\section*{The forest formula and the locality of counterterms}

A counterterm is local if it is a polynomial in the external momenta, because it then corresponds to finitely many derivatives of the fields at one point. We derive the forest formula, prove that its counterterms are local, and work through an overlapping and a nested two-loop graph of QED. At each prompt, write down your answer before reading on.

\subsection*{1. Premises and conventions}

We use Euclidean momenta, $\hbar=c=1$, and dimensional regularisation with $d=4-2\epsilon$, in which loop momenta may be shifted and scaleless integrals vanish. The Dirac matrices obey $\{\gamma_\mu,\gamma_\nu\}=2\delta_{\mu\nu}$, with $\mathrm{tr}\,1=4$ and $\hat k=\gamma_\mu k_\mu$. The electron propagator is $(-i\hat k+m)/(k^2+m^2)$. The Feynman-gauge photon propagator is $\delta_{\mu\nu}/(k^2+\lambda^2)$, where $\lambda$ is an infrared regulator. A vertex gives $-ie\gamma_\mu$ and a closed electron loop gives $-1$.

A graph is one-particle irreducible (1PI) if it stays connected when any one line is cut. Self-energies are minus the sum of the 1PI graphs, so they add to the inverse propagators. Each of their loops brings a factor $a=e^2/16\pi^2$ and the measure
\begin{equation}
\int_k=(M^2e^{\gamma_E})^{\epsilon}\int\frac{d^dk}{\pi^{d/2}},
\end{equation}
where $M$ is the $\overline{\mathrm{MS}}$ scale and $\gamma_E$ is Euler's constant.

A subgraph is a set of lines together with their end vertices. A 1PI graph $H$ with $\ell\ge1$ loops, $n_e$ electron lines and $n_\gamma$ photon lines has the degree of divergence
\begin{equation}
\omega(H)=4\ell-n_e-2n_\gamma ,
\end{equation}
and we call it divergent if $\omega(H)\ge0$. Two subgraphs are \emph{disjoint} if they share no vertex, \emph{nested} if one contains the other, and \emph{overlapping} otherwise. A \emph{forest} of a 1PI graph $G$ is a set of divergent subgraphs of which no two overlap. It may be empty, and it may contain $G$.

Let $I_G$ be the regularised value of $G$. The operation $T_H$ evaluates $H$, keeps the poles in $\epsilon$ of the coefficient of each tensor and Dirac structure, and inserts the result as a vertex in the rest of the graph. It is linear. Operations on disjoint subgraphs commute, and for nested subgraphs the inner one acts first. If $\omega(G)<0$ we put $T_G=0$.

Our analytic premise is Weinberg's convergence theorem in its form for subtracted graphs. For $m,\lambda>0$, a 1PI graph with $\omega<0$ is finite at $\epsilon=0$ once its divergent subgraphs have been subtracted, by the recursion below, with polynomial counterterms. The theorem includes graphs with differentiated propagators, each derivative lowering $\omega$ by one.

\subsection*{2. From the recursion to forests}

Counterterm vertices can replace several subgraphs at once if these are disjoint. Let $S$ run over all sets of mutually disjoint, proper, divergent subgraphs of $G$, including the empty set. Let $C_H$ replace $H$ by its counterterm $C(H)$. Bogoliubov's recursion defines the value $\bar R_G$ with subdivergences removed, the overall counterterm, and the renormalised value:
\begin{equation}\label{eq:rec}
\bar R_G=\sum_S\prod_{H\in S}C_H\,I_G,\qquad
C(G)=-T_G\bar R_G,\qquad
R_G=(1-T_G)\bar R_G .
\end{equation}

\medskip\noindent\textbf{Predict.} Expand every $C_H$ until nothing but $T$ operations remain. Which products appear, and how often?

\medskip
Each forest of proper subgraphs appears once:
\begin{equation}\label{eq:bar}
\bar R_G=\sum_{F\not\ni G}\ \prod_{H\in F}(-T_H)\,I_G .
\end{equation}
The proof is by induction on the number of loops. A one-loop graph has no proper divergent subgraph, so both sides equal $I_G$. In a larger graph every proper 1PI subgraph has fewer loops, so the hypothesis gives
\begin{equation}
C_H=(-T_H)\sum_{F_H}\ \prod_{K\in F_H}(-T_K),
\end{equation}
where $F_H$ runs over the forests of $H$ that do not contain $H$. A term of \eqref{eq:rec} is therefore labelled by a set $S$ and one $F_H$ for each $H\in S$. The union of $S$ and these $F_H$ is a forest, since any two of its members are nested or disjoint.

Conversely, take a forest without $G$. Its maximal members are neither nested nor overlapping, so they form a set $S$. Every other member lies in precisely one of them, which fixes the $F_H$. The correspondence is one to one, and \eqref{eq:bar} follows.

For divergent $G$, each forest without $G$ has one partner with $G$ added, and the factor $1-T_G$ supplies both. This gives \textbf{Zimmermann's forest formula},
\begin{equation}\label{eq:forest}
R_G=\sum_F\ \prod_{H\in F}(-T_H)\,I_G .
\end{equation}
The proof used the linearity and the ordering rules of $T_H$. It therefore holds as well for integrands, with $T_H$ taking the Taylor polynomial of degree $\omega(H)$ in the momenta entering $H$.

\subsection*{3. The counterterms are polynomials}

\noindent\textbf{Predict.} Which operation lowers $\omega$, commutes with taking the pole part, and can detect a polynomial?

\medskip
The operation is the derivative $\partial$ with respect to a component of an external momentum. Take $m,\lambda>0$ and fix a routing of the momenta. The product rule gives $\partial I_G=\sum I_{G'}$, where each $G'$ has one line differentiated and $\omega(G')=\omega(G)-1$. We prove two statements by induction on the number of loops, for graphs with or without differentiated lines: $C(G)$ is a polynomial of degree at most $\omega(G)$, and $\partial C(G)=\sum C(G')$.

Suppose both hold for fewer loops than $G$ has. In a term of $\bar R_G$, the derivative acts either on a line outside the members of $S$ or on a vertex $C(H)$. In the second case it yields $\sum C(H')$ by hypothesis. For $\omega(H)=0$ this is zero, in agreement with the absence of counterterms for the $H'$. The resulting terms are those of the recursion for the graphs $G'$, so
\begin{equation}\label{eq:comm}
\partial\bar R_G=\sum_{G'}\bar R_{G'} .
\end{equation}
At one loop this is the product rule itself, which starts the induction.

Now apply any $\omega(G)+1$ derivatives. Every graph on the right has degree $-1$ and polynomial subtractions, so it is finite by the convergence theorem. Its pole part vanishes, and hence
\begin{equation}\label{eq:local}
\partial^{\,\omega(G)+1}C(G)=0 .
\end{equation}
Thus \textbf{$C(G)$ is a polynomial of degree at most $\omega(G)$}. The pole part of \eqref{eq:comm} is the second statement, which closes the induction. No step required the subgraphs of $G$ to be nested or disjoint, so overlapping divergences are included.

\subsection*{4. Tools for the two-loop graphs}

From here on we take $\lambda=0$, expand about $m=0$, and keep the external momentum nonzero. The mass condition of Section 3 is then not met, so we check locality by direct calculation, for the overlapping graph only in the trace over the external photon indices. With $L=\ln(q^2/M^2)$, one Feynman parameter and Euler's beta integral give, by analytic continuation,
\begin{equation}\label{eq:g}
\begin{aligned}
\int_k\frac{1}{(k^2)^r[(k+q)^2]^s}&=(q^2)^{2-r-s}e^{-\epsilon L}g(r,s),\\
g(r,s)&=e^{\epsilon\gamma_E}\frac{\Gamma(r+s-\frac d2)\,\Gamma(\frac d2-r)\,\Gamma(\frac d2-s)}{\Gamma(r)\,\Gamma(s)\,\Gamma(d-r-s)} .
\end{aligned}
\end{equation}
The identity $\Gamma(z+1)=z\Gamma(z)$ implies
\begin{equation}\label{eq:step}
s\,g(s+1,1)=-(d-s-2)\,g(s,1).
\end{equation}
Using also $\ln\Gamma(1+z)=-\gamma_Ez+\pi^2z^2/12+O(z^3)$, we obtain
\begin{equation}\label{eq:bvw}
\begin{aligned}
b&\equiv g(1,1)=\frac{1-\pi^2\epsilon^2/12+O(\epsilon^3)}{\epsilon(1-2\epsilon)},\\
v&\equiv b\,g(1+\epsilon,1)=\frac{1-\pi^2\epsilon^2/6+O(\epsilon^3)}{2\epsilon^2(1-2\epsilon)(1-3\epsilon)},\\
w&\equiv b\,g(\epsilon,1)=-\frac{\epsilon v}{2-3\epsilon}.
\end{aligned}
\end{equation}

The one-loop vacuum polarisation is transverse by the Ward identity:
\begin{equation}
\Pi_{\mu\nu}=a\int_k\frac{\mathrm{tr}[\gamma_\mu\hat k\gamma_\nu(\hat k+\hat q)]}{k^2(k+q)^2}
=(q^2\delta_{\mu\nu}-q_\mu q_\nu)\,\Pi(q^2).
\end{equation}
Contract the indices, and use $\gamma_\mu\hat k\gamma_\mu=(2-d)\hat k$ and $2k\cdot(k+q)=k^2+(k+q)^2-q^2$. The first two of these three terms give scaleless integrals, which leaves
\begin{equation}\label{eq:pi}
\Pi_{\mu\mu}=4aq^2(1-\epsilon)\,b\,e^{-\epsilon L},\qquad
\Pi(q^2)=\frac{4a(1-\epsilon)}{3-2\epsilon}\,b\,e^{-\epsilon L}.
\end{equation}
The pole part of $\Pi$ is $4a/(3\epsilon)$.

\subsection*{5. An overlapping graph}

Let $G$ be the vacuum polarisation graph in which an internal photon joins the two arcs of the electron loop. Its electron lines carry $k_1=k$, $k_2=l$, $k_3=l+q$ and $k_4=k+q$. Write $D_i=k_i^2$ for these, and $D_5=(k-l)^2$ for the photon.

\medskip\noindent\textbf{Predict.} List the divergent subgraphs. Can two proper ones belong to the same forest?

\medskip
Besides $G$, with $\omega=2$, there are three with $\omega=0$: the vertex subgraphs $H_1$ (lines 1, 4, 5) and $H_2$ (lines 2, 3, 5), and the electron loop $H_3$ (lines 1 to 4). Any two overlap, so a forest contains at most one of them. The pole part of $H_3$ is a constant, and inserting it leaves a scaleless photon loop, so $T_{H_3}I_G=0$. Equation \eqref{eq:forest} becomes
\begin{equation}\label{eq:overlap}
R_G=(1-T_G)(1-T_{H_1}-T_{H_2})\,I_G ,
\end{equation}
with no product $T_{H_1}T_{H_2}$.

We follow the poles in the trace over the external photon indices,
\begin{equation}
I_{\mu\mu}=a^2\int_k\int_l\frac{N}{D_1D_2D_3D_4D_5},\qquad
N=\mathrm{tr}[\gamma_\mu\hat k_1\gamma_\nu\hat k_2\gamma_\mu\hat k_3\gamma_\nu\hat k_4].
\end{equation}
The contractions $\gamma_\mu\hat x\hat y\hat z\gamma_\mu=-2\hat z\hat y\hat x+2\epsilon\,\hat x\hat y\hat z$ and $\gamma_\nu\hat x\hat y\gamma_\nu=4x\cdot y-2\epsilon\,\hat x\hat y$ reduce the trace to
\begin{equation}
\begin{aligned}
N&=16(1-\epsilon)\,[\epsilon(X+Z)-(2+\epsilon)Y],\\
X&=(k_1\cdot k_2)(k_3\cdot k_4)=\tfrac14(D_1+D_2-D_5)(D_3+D_4-D_5),\\
Y&=(k_1\cdot k_3)(k_2\cdot k_4)=\tfrac14(D_2+D_4-D_5-q^2)(D_1+D_3-D_5-q^2),\\
Z&=(k_1\cdot k_4)(k_2\cdot k_3)=\tfrac14(D_1+D_4-q^2)(D_2+D_3-q^2).
\end{aligned}
\end{equation}
Let $\langle f\rangle$ be the double integral of $f/(D_1\cdots D_5)$, divided by $q^2e^{-2\epsilon L}$. Applying \eqref{eq:g} once for each loop gives
\begin{equation}
\begin{gathered}
\langle D_1D_3\rangle=\langle D_2D_4\rangle=w,\qquad
\langle q^2D_i\rangle=v\quad(i\le4),\\
\langle q^2D_5\rangle=b^2,\qquad
\langle D_5^2\rangle=-\tfrac12b^2 .
\end{gathered}
\end{equation}
In the last integral the surviving numerator is $-2k\cdot l$, and $k$ and $l$ each average to $-q/2$. The other products $D_iD_j$ with $i\ne j$ give scaleless integrals. The remaining integral $\kappa=\langle(q^2)^2\rangle$ is finite at $\epsilon=0$, because it converges by power counting at both large and small momenta. Therefore
\begin{equation}
4\langle X\rangle=2w-\tfrac12b^2,\qquad
4\langle Y\rangle=\tfrac32b^2-4v+\kappa,\qquad
4\langle Z\rangle=2w-4v+\kappa ,
\end{equation}
and with \eqref{eq:bvw},
\begin{equation}\label{eq:raw}
\begin{aligned}
I_{\mu\mu}&=4a^2q^2(1-\epsilon)\,[4\epsilon w+8v-(3+2\epsilon)b^2-2\kappa]\,e^{-2\epsilon L}\\
&=4a^2q^2\left[\frac1{\epsilon^2}+\frac{5-2L}{\epsilon}+O(1)\right].
\end{aligned}
\end{equation}

\medskip\noindent\textbf{Predict.} No polynomial in $q$ can cancel the term $L/\epsilon$. The subtractions carry $e^{-\epsilon L}$ in place of $e^{-2\epsilon L}$. How large must their double pole be to remove it?

\medskip
It must be twice the double pole of \eqref{eq:raw}. At large $l$, the subgraph $H_2$ replaces $\gamma_\mu$ by $a\int_l\gamma_\nu\hat l\gamma_\mu\hat l\gamma_\nu/(l^2)^3$. The angular average of the integrand is $(2-d)^2\gamma_\mu/[d\,(l^2)^2]$, and the large-$l$ integral of $1/(l^2)^2$ has the pole $1/\epsilon$. The pole part of $H_2$ is thus $a\gamma_\mu/\epsilon$, and by symmetry so is that of $H_1$. Each subtraction is $a/\epsilon$ times the one-loop graph \eqref{eq:pi}:
\begin{equation}
(T_{H_1}+T_{H_2})I_{\mu\mu}=\frac{2a}{\epsilon}\,\Pi_{\mu\mu}
=4a^2q^2\left[\frac2{\epsilon^2}+\frac{2-2L}{\epsilon}+O(1)\right].
\end{equation}
Subtracting this from \eqref{eq:raw} gives
\begin{equation}
\bar R_{\mu\mu}=4a^2q^2\left[-\frac1{\epsilon^2}+\frac3\epsilon+O(1)\right].
\end{equation}
Each vertex subgraph has removed half of the nonlocal term. The remaining poles of the trace multiply $q^2$, a polynomial of degree $\omega(G)=2$.

\subsection*{6. The electron self-energy with a vacuum-polarisation insertion}

Now let $G$ be the graph in which an electron of momentum $p$ emits and reabsorbs a photon whose line contains the one-loop vacuum polarisation $H$. To first order in $m$ we write $I_G=i\hat p\,\Sigma_V+m\Sigma_S$, and now $L=\ln(p^2/M^2)$. The loop $H$ has no term linear in $m$, since the trace of an odd number of Dirac matrices vanishes.

\medskip\noindent\textbf{Predict.} How many forests are there, and does their sum factorise?

\medskip
Here $\omega(G)=1$ and $\omega(H)=2$. The other two one-loop subgraphs each have two electron and two photon lines, so $\omega=-2$. Since $H$ is nested in $G$, there are four forests, and
\begin{equation}
R_G=(1-T_G)(1-T_H)\,I_G .
\end{equation}
The insertion turns the photon propagator into $-\Pi(k^2)P_{\mu\nu}/k^2$, with $P_{\mu\nu}=\delta_{\mu\nu}-k_\mu k_\nu/k^2$. With $u=p+k$,
\begin{equation}
I_G=-a\int_k\frac{\gamma_\mu(-i\hat u+m)\gamma_\nu P_{\mu\nu}}{k^2u^2}\,\Pi(k^2).
\end{equation}
The mass term contains $\gamma_\mu\gamma_\nu P_{\mu\nu}=d-1$. The other term contains $\gamma_\mu\hat u\gamma_\nu P_{\mu\nu}=(3-d)\hat u-2(k\cdot u)\hat k/k^2$. Project this on $\hat p$ and express the scalar products through $p^2$, $k^2$ and $u^2$. Terms with $u^2$ in the numerator are scaleless, and the coefficient of $\hat p$ becomes
\begin{equation}
-\frac12\left[\frac{p^2}{k^2}+d-3-(d-2)\frac{k^2}{p^2}\right].
\end{equation}
For an insertion of the form $A\,(M^2/k^2)^{s-1}$ in place of $\Pi$, equations \eqref{eq:g} and \eqref{eq:step} then give
\begin{equation}
\Sigma_S=-aA(d-1)\,g(s,1)\,e^{-(s-1+\epsilon)L},\qquad
\Sigma_V=\frac{(d-2)(s-1)}{2s(d-s-1)}\,\Sigma_S .
\end{equation}
By \eqref{eq:pi}, the graph itself has $s=1+\epsilon$ and $A=4a(1-\epsilon)b/(3-2\epsilon)$. The term $-T_HI_G$ has $s=1$ and $A=-4a/(3\epsilon)$, so it contributes nothing to $\Sigma_V$. Up to terms of order $\epsilon$,
\begin{equation}\label{eq:sigma}
\begin{aligned}
\frac{\Sigma_S}{a^2}&=-4(1-\epsilon)\,v\,e^{-2\epsilon L}\\
&=-\frac2{\epsilon^2}+\frac{4L-8}{\epsilon}-4L^2+16L-28+\frac{\pi^2}3,\\
-\frac{T_H\Sigma_S}{a^2}&=\frac{4(3-2\epsilon)}{3\epsilon}\,b\,e^{-\epsilon L}\\
&=\frac4{\epsilon^2}+\frac{16/3-4L}{\epsilon}+2L^2-\frac{16}3L+\frac{32}3-\frac{\pi^2}3,\\
\frac{\Sigma_V}{a^2}&=\frac{\epsilon(1-\epsilon)}{(1+\epsilon)(2-3\epsilon)}\,\frac{\Sigma_S}{a^2}
=-\frac1\epsilon+2L-\frac72 .
\end{aligned}
\end{equation}

\medskip\noindent\textbf{Predict.} Add the two contributions to the mass term. Which poles are left for $T_G$?

\medskip
The terms $\pm4L/\epsilon$ cancel, leaving $2/\epsilon^2-8/(3\epsilon)$. The overall counterterm is a polynomial of degree $\omega(G)=1$, and the renormalised graph has a limit at $\epsilon=0$:
\begin{equation}\label{eq:final}
\begin{aligned}
C(G)&=a^2\left[\frac{i\hat p}{\epsilon}+m\left(-\frac2{\epsilon^2}+\frac8{3\epsilon}\right)\right],\\
R_G&=a^2\left[i\hat p\left(2L-\frac72\right)+m\left(-2L^2+\frac{32}3L-\frac{52}3\right)\right].
\end{aligned}
\end{equation}

\subsection*{7. Numerical illustration}

Take this self-energy, to first order in $m$, at $|p|=10\,M$, so that $L=4.605$. In the mass term of \eqref{eq:sigma}, the coefficient of $1/\epsilon$ is $10.421$ for the graph and $-13.087$ for its subtraction. Their sum is $-8/3$, as at any other momentum.

The table gives the coefficient of $a^2m$ at each stage of the subtraction, evaluated from the unexpanded gamma functions in \eqref{eq:g}.

\begin{center}
\begin{tabular}{rrrr}
\hline
$\epsilon$ & $I_G$ & $(1-T_H)I_G$ & $(1-T_G)(1-T_H)I_G$\\
\hline
$0.1$ & $-123.97$ & $167.12$ & $-6.22$\\
$0.01$ & $-18992.86$ & $19723.28$ & $-10.06$\\
$0.001$ & $-1.99 \times 10^{6}$ & $2.00 \times 10^{6}$ & $-10.57$\\
\hline
\end{tabular}
\end{center}

The two middle columns grow in magnitude as $\epsilon$ decreases. The last column, the sum over all four forests, approaches the value $-10.63$ given by \eqref{eq:final}. The corresponding coefficient of $a^2\,i\hat p$ is $5.71$. For a model with the assumed coupling $e^2/4\pi=0.0073$ at the scale $M$, the renormalised graph therefore adds 1.93 × 10⁻⁶ to the coefficient of $i\hat p$ and −3.59 × 10⁻⁶ to the coefficient of $m$ in the inverse electron propagator.

The momentum $|p|/M$ is varied in the figure, which shows the coefficient of $a^2m$ in the sum over all four forests for $\epsilon=0.1$ and $\epsilon=0.01$, together with its limit \eqref{eq:final}, a parabola in $L$. The same overall counterterm, independent of $p$ in the mass term, is used at every point, yet the curves approach the finite limit over the whole range. This is locality at work: once $H$ is subtracted, the remaining poles of the mass term do not depend on the momentum.

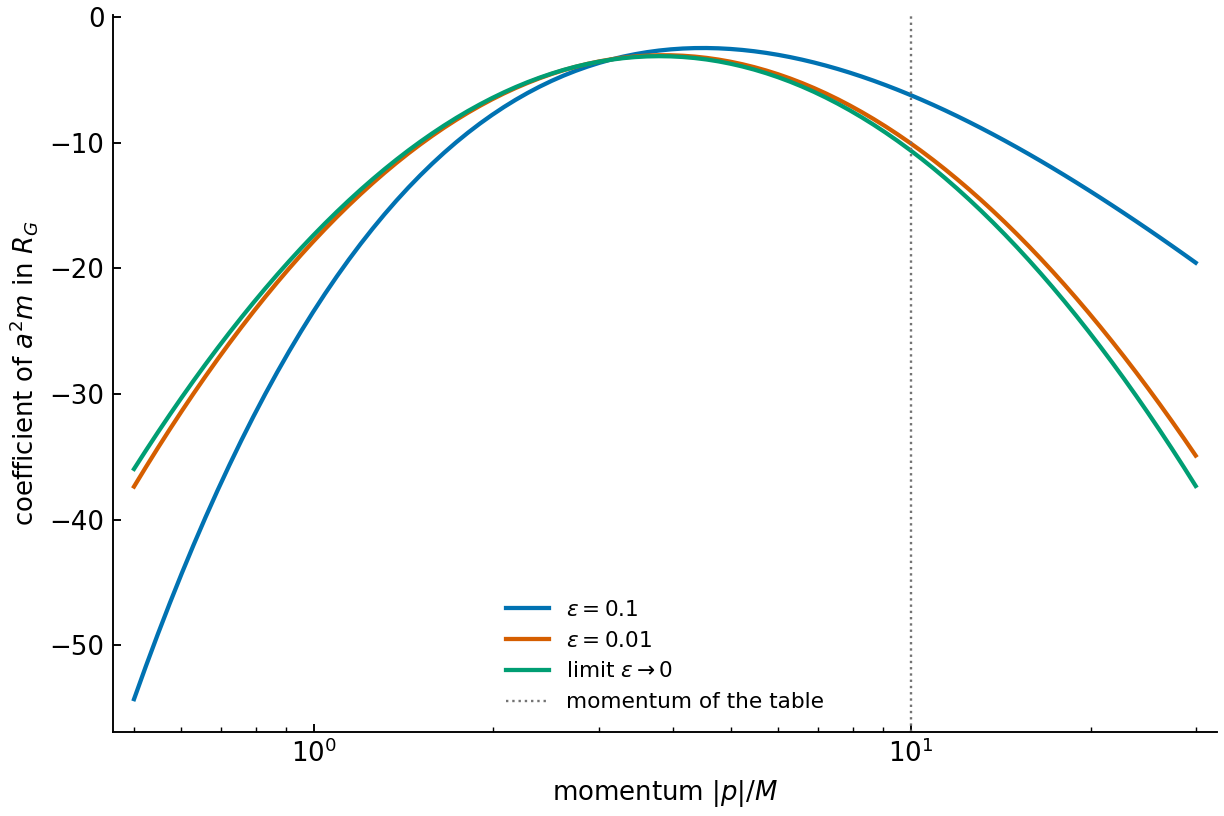

